# Relaxation of Ti⁺ ions in N₂: drift and temperature

## Problem

Titanium ions move through nitrogen in a sputter chamber. The mixture is uniform in space, and the ions collide elastically with the molecules. Other collisions are left out. The gas is a bath at rest: its drift $\mathbf u_2=0$ and its temperature $T_2$ stay fixed.

| Quantity | Value |
|---|---|
| ion mass $m_1$ | 47.9 amu |
| molecule mass $m_2$ | 28.0 amu |
| gas pressure $p$ | 2 Pa |
| gas temperature $T_2$ | 300 K |
| polarisability volume $\alpha_v$ of the model molecule (assumed) | 1.7 Å$^3$ |

**Scattering model.** The molecule is a structureless polarisable particle. Orbits that cross the centrifugal barrier (capture orbits) leave isotropically in the centre-of-mass frame. All other orbits are taken as undeflected.

Find:

- **(a)** the collision frequency $\nu_{12}$ and the relaxation times of drift and temperature;
- **(b)** the time in which ions without drift cool from 3000 K to 330 K;
- **(c)** the highest temperature reached by ions that start at $T_1=T_2$ with a drift of 1500 m/s, and the time at which it occurs;
- **(d)** the steady drift and temperature in a uniform electric field of 50 V/m.

Parts (a) to (c) have no electric field.

## Solution

### 1. Conventions

Species 1 is the ion, species 2 the molecule. Angle brackets are averages over the velocity distributions, each normalised to one.

$$\mathbf u_s=\langle\mathbf v_s\rangle,\qquad \tfrac32 k_BT_s=\tfrac12 m_s\langle|\mathbf v_s-\mathbf u_s|^2\rangle$$

This defines $T_s$ for any distribution with finite second moments. Further,

$$M=m_1+m_2,\quad \mu=\frac{m_1m_2}{M},\quad \mathbf g=\mathbf v_1-\mathbf v_2,\quad \mathbf G=\frac{m_1\mathbf v_1+m_2\mathbf v_2}{M},\quad \mathbf w=\mathbf u_1-\mathbf u_2 .$$

With scattering angle $\chi$, the momentum-transfer cross section and collision frequency are

$$\sigma_m(g)=\int(1-\cos\chi)\,d\sigma,\qquad \nu_{12}=n_2\,g\,\sigma_m(g).$$

A **Maxwell mixture** has $\nu_{12}$ independent of $g$.

### 2. One collision

The collision keeps $\mathbf G$ and $|\mathbf g|$, and turns $\mathbf g$ into $\mathbf g'$. Since $\mathbf v_1=\mathbf G+(m_2/M)\mathbf g$,

$$\mathbf v_1'-\mathbf v_1=\frac{m_2}{M}(\mathbf g'-\mathbf g),\qquad \tfrac12m_1(v_1'^2-v_1^2)=\mu\,\mathbf G\cdot(\mathbf g'-\mathbf g).$$

Scattering is symmetric about $\mathbf g$, so the transverse part of $\mathbf g'$ averages to zero:

$$\int(\mathbf g'-\mathbf g)\,d\sigma=-\sigma_m\,\mathbf g .$$

### 3. Momentum

Multiply by the flux factor $n_2g$ and average over both species. Molecular chaos is assumed: the velocities of the partners are uncorrelated before the collision. Because $\nu_{12}$ is constant, it leaves the average:

$$\boxed{\frac{d\mathbf u_1}{dt}=-\frac{m_2}{M}\,\nu_{12}\,(\mathbf u_1-\mathbf u_2)}$$

### 4. Temperature

The same average for the energy gives

$$\frac{d}{dt}\left(\tfrac12m_1u_1^2+\tfrac32k_BT_1\right)=-\mu\nu_{12}\langle\mathbf G\cdot\mathbf g\rangle .$$

Here

$$M\,\mathbf G\cdot\mathbf g=m_1v_1^2-m_2v_2^2+(m_2-m_1)\,\mathbf v_1\cdot\mathbf v_2 .$$

Insert $\langle v_s^2\rangle=u_s^2+3k_BT_s/m_s$ and $\langle\mathbf v_1\cdot\mathbf v_2\rangle=\mathbf u_1\cdot\mathbf u_2$:

$$M\langle\mathbf G\cdot\mathbf g\rangle=3k_B(T_1-T_2)+(m_1\mathbf u_1+m_2\mathbf u_2)\cdot\mathbf w .$$

From step 3, the drift energy changes at the rate $-\mu\nu_{12}\,\mathbf u_1\cdot\mathbf w$. Subtract it, using $m_1\mathbf u_1+m_2\mathbf u_2-M\mathbf u_1=-m_2\mathbf w$:

$$\boxed{\frac{dT_1}{dt}=-\frac{2m_1m_2}{M^2}\,\nu_{12}\left[T_1-T_2-\frac{m_2w^2}{3k_B}\right]}$$

For equal drifts the last term vanishes, and $T_1-T_2$ decays exponentially. For unequal drifts it is a source of heat.

No shape of either distribution was used. Both equations therefore hold for any distributions with finite second moments, under the stated premises.

### 5. Langevin collision frequency

The ion charge $e$ induces a dipole in the molecule. The interaction energy is

$$V(r)=-\frac{C}{r^4},\qquad C=\frac{\alpha_ve^2}{8\pi\varepsilon_0}.$$

At impact parameter $b$ and relative energy $E=\tfrac12\mu g^2$, the effective potential is $Eb^2/r^2-C/r^4$. Its maximum lies at $r^2=2C/(Eb^2)$ and has the height $E^2b^4/(4C)$. The orbit crosses the barrier if this height is below $E$, that is for $b<b_c$ with

$$b_c^2=\sqrt{\frac{4C}{E}}=\frac1g\sqrt{\frac{8C}{\mu}} .$$

Isotropic scattering has $\langle\cos\chi\rangle=0$, so $\sigma_m=\pi b_c^2$ in this model. The factor $1/g$ cancels the speed in $\nu_{12}$:

$$k_L=g\sigma_m=e\sqrt{\frac{\pi\alpha_v}{\varepsilon_0\mu}},\qquad \nu_{12}=n_2k_L .$$

The model is thus a Maxwell mixture.

### 6. Part (a): numbers

- Reduced mass: $\mu=$ 17.7 amu $=$ 2.93 × 10⁻²⁶ kg.
- Gas density, from the ideal gas law: $n_2=p/(k_BT_2)=$ 4.83 × 10²⁰ m$^{-3}$.
- Rate coefficient: $k_L=$ 7.26 × 10⁻¹⁶ m$^3$/s.
- Collision frequency: $\nu_{12}=$ 3.51 × 10⁵ s$^{-1}$.

Define the two decay rates

$$a=\frac{m_2}{M}\nu_{12},\qquad b_T=\frac{2m_1m_2}{M^2}\nu_{12}.$$

| Process | Rate / $\nu_{12}$ | Rate (s$^{-1}$) | Time (s) |
|---|---|---|---|
| drift | 0.369 | 1.29 × 10⁵ | $1/a=$ 7.73 × 10⁻⁶ |
| temperature, equal drifts | 0.466 | 1.63 × 10⁵ | $1/b_T=$ 6.12 × 10⁻⁶ |

The ratio is $b_T/a=2m_1/M$. It exceeds 1 because $m_1>m_2$: at equal drifts the temperature difference decays at a higher rate than a drift does.

### 7. Part (b): cooling without drift

With $w=0$ at the start, the momentum equation keeps $w=0$. Then

$$T_1(t)-T_2=[T_1(0)-T_2]\,e^{-b_Tt},\qquad t=\frac1{b_T}\ln\frac{T_1(0)-T_2}{T_1(t)-T_2}.$$

The temperature differences are 2700 K at the start and 30.0 K at the end. The time is

$$t=\text{2.76 × 10⁻⁵}\ \text{s}.$$

### 8. Part (c): a drifting cloud heats itself

The drift is $w=w_0e^{-at}$. With $\theta=T_1-T_2$, the temperature equation becomes

$$\frac{d\theta}{dt}=-b_T\theta+b_T\frac{m_2w_0^2}{3k_B}e^{-2at},\qquad \theta(0)=0 .$$

Since $2a-b_T=2am_2/M$, we have $b_T/(2a-b_T)=m_1/m_2$, and the solution is

$$\theta(t)=T_w\left(e^{-b_Tt}-e^{-2at}\right),\qquad T_w=\frac{m_1w_0^2}{3k_B}.$$

$T_w$ is the temperature rise that would result if the whole initial drift energy became thermal energy of the ions. Here $T_w=$ 4320 K.

Setting $d\theta/dt=0$ gives $e^{(2a-b_T)t}=2a/b_T=M/m_1$. This single stationary point is the maximum, since $\theta$ starts at zero, is positive for $t>0$ and returns to zero:

$$t_*=\frac{M}{2am_2}\ln\frac M{m_1},\qquad \theta_*=T_w\,\frac{m_2}{M}\left(\frac{m_1}{M}\right)^{m_1/m_2}.$$

Time, in units of $1/\nu_{12}$, is the horizontal axis of the plot, which shows $T_1$ and the level $T_2+m_2w^2/(3k_B)$ towards which it relaxes, for $T_2=$ 300 K and $w_0=$ 1500 m/s. The ions heat up as long as $T_1$ lies below this falling level. The maximum is where the two curves cross, and from there on the ions cool towards the gas temperature.

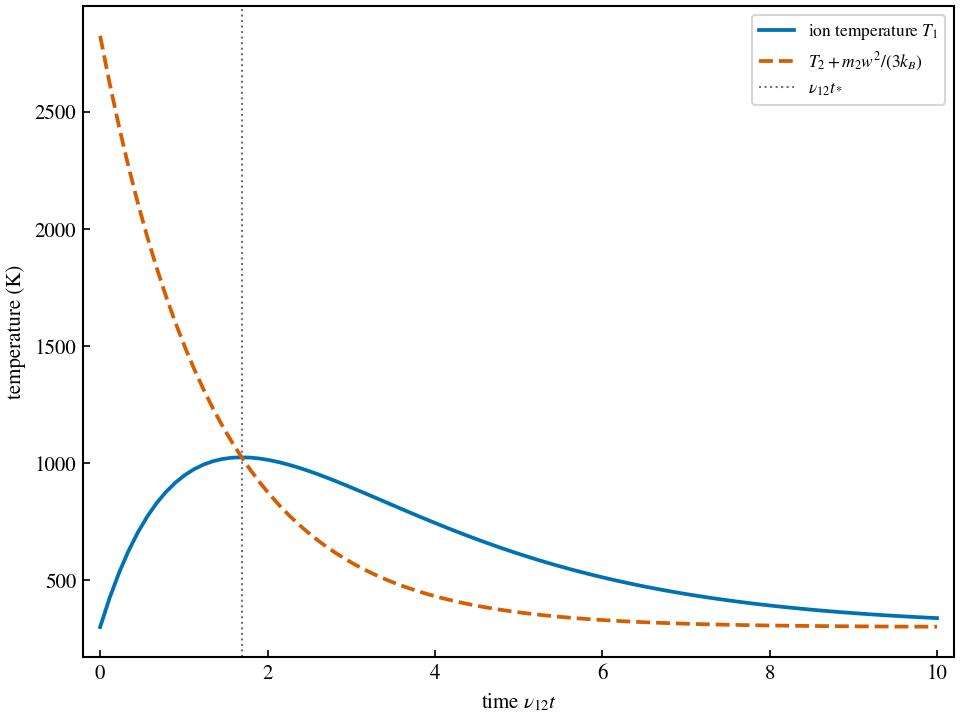

- Time of the maximum: $t_*=$ 4.82 × 10⁻⁶ s.
- Temperature rise: $\theta_*=$ 725 K, a fraction 0.168 of $T_w$.
- Highest ion temperature: $T_2+\theta_*=$ 1030 K.

The course of the relaxation:

| $\nu_{12}t$ | $t$ (s) | $w$ (m/s) | $T_1$ (K) |
|---|---|---|---|
| 0 | 0 | 1500 | 300 |
| 1 | 2.85 × 10⁻⁶ | 1040 | 946 |
| 2 | 5.70 × 10⁻⁶ | 717 | 1010 |
| 4 | 1.14 × 10⁻⁵ | 343 | 745 |
| 8 | 2.28 × 10⁻⁵ | 78.4 | 392 |

### 9. Part (d): steady state in a field

A uniform field $\mathcal E$ adds the same acceleration $e\mathcal E/m_1$ to every ion. It enters the momentum equation but leaves the spread of velocities, and hence the temperature equation, unchanged. In the steady state

$$\frac{e\mathcal E}{m_1}=\frac{m_2}{M}\nu_{12}w\quad\Rightarrow\quad w=\frac{e\mathcal E}{\mu\nu_{12}},\qquad T_1=T_2+\frac{m_2w^2}{3k_B}.$$

- Drift: $w=$ 778 m/s.
- Temperature: $T_1=$ 980 K.

**Power check.** The field supplies $e\mathcal Ew=$ 6.24 × 10⁻¹⁵ W per ion. By step 4 with $\mathbf u_2=0$, collisions remove

$$\frac{\mu\nu_{12}}{M}\left[3k_B(T_1-T_2)+m_1w^2\right]=\mu\nu_{12}w^2=e\mathcal Ew .$$

## Results

| Part | Result for the model |
|---|---|
| (a) | $\nu_{12}=$ 3.51 × 10⁵ s$^{-1}$; drift time 7.73 × 10⁻⁶ s; temperature time 6.12 × 10⁻⁶ s |
| (b) | cooling time 2.76 × 10⁻⁵ s |
| (c) | maximum 1030 K at 4.82 × 10⁻⁶ s |
| (d) | drift 778 m/s; temperature 980 K |